We modelled breakdown of a high-k gate oxide as an ohmic filament whose conductance $G$ grows under a 2 V source, in series with a resistance $R_s$. The temperature rise above the 400 K ambient is taken as proportional to the filament's power, and 1400 K is the chosen threshold for restructuring. Of the three growth tracks in Figure 1, only the uppermost avoids this threshold, and its peak temperature can be found from the map.

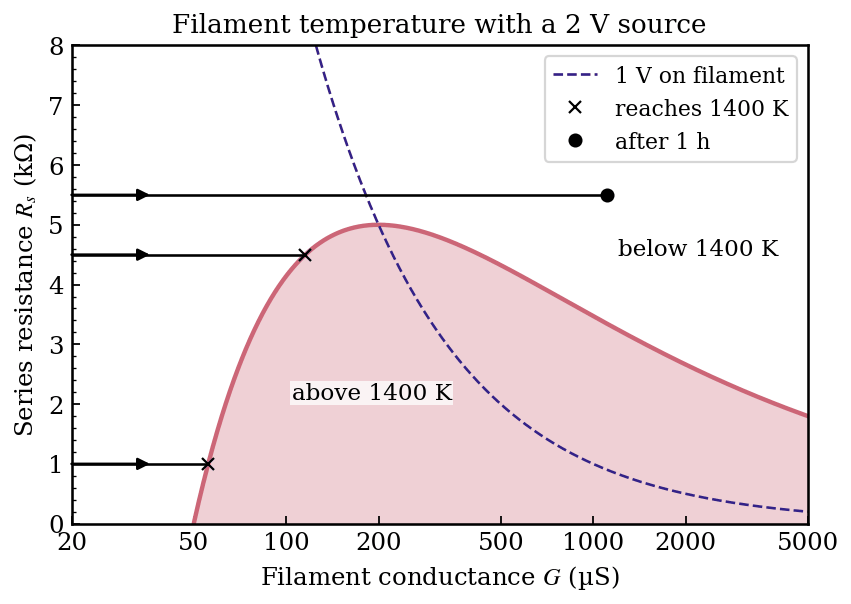

**Figure 1.** Calculated thermal map of the filament. Shading marks combinations of $G$ and $R_s$ that give more than 1400 K. On the dashed curve the filament takes half the source voltage, which maximizes its power at a given $R_s$. Arrows show the direction of growth at fixed $R_s$; tracks end at 1400 K (crosses) or after 1 h (circle). The thermal resistance is constant, and the gate voltage follows the growth without delay.

With 1 V across the filament, its power in µW equals its conductance in µS. The conductance at which the dashed curve passes through the crest of the shaded region therefore gives the power needed for 1400 K, a rise of 1000 K. The uppermost track meets the dashed curve slightly further left, at about 0.9 of that conductance. Its largest rise is thus about 900 K, and its peak temperature about 1300 K. The margin is narrow: a thermal resistance only about a tenth larger would bring this peak to the threshold.

Beyond the dashed curve, growth cools the filament. At the circle, $G\approx1100$ µS and $R_s=5.5$ kΩ leave $2\,\mathrm{V}/(1+GR_s)\approx0.28$ V on the filament. The power $Gv^2$, with $v$ the filament voltage, is then less than half the value found at the crest, so the temperature is below 900 K. This filament has a far higher conductance than either of the others had on reaching 1400 K; the resistor has kept it below the restructuring threshold without preventing a large conductance.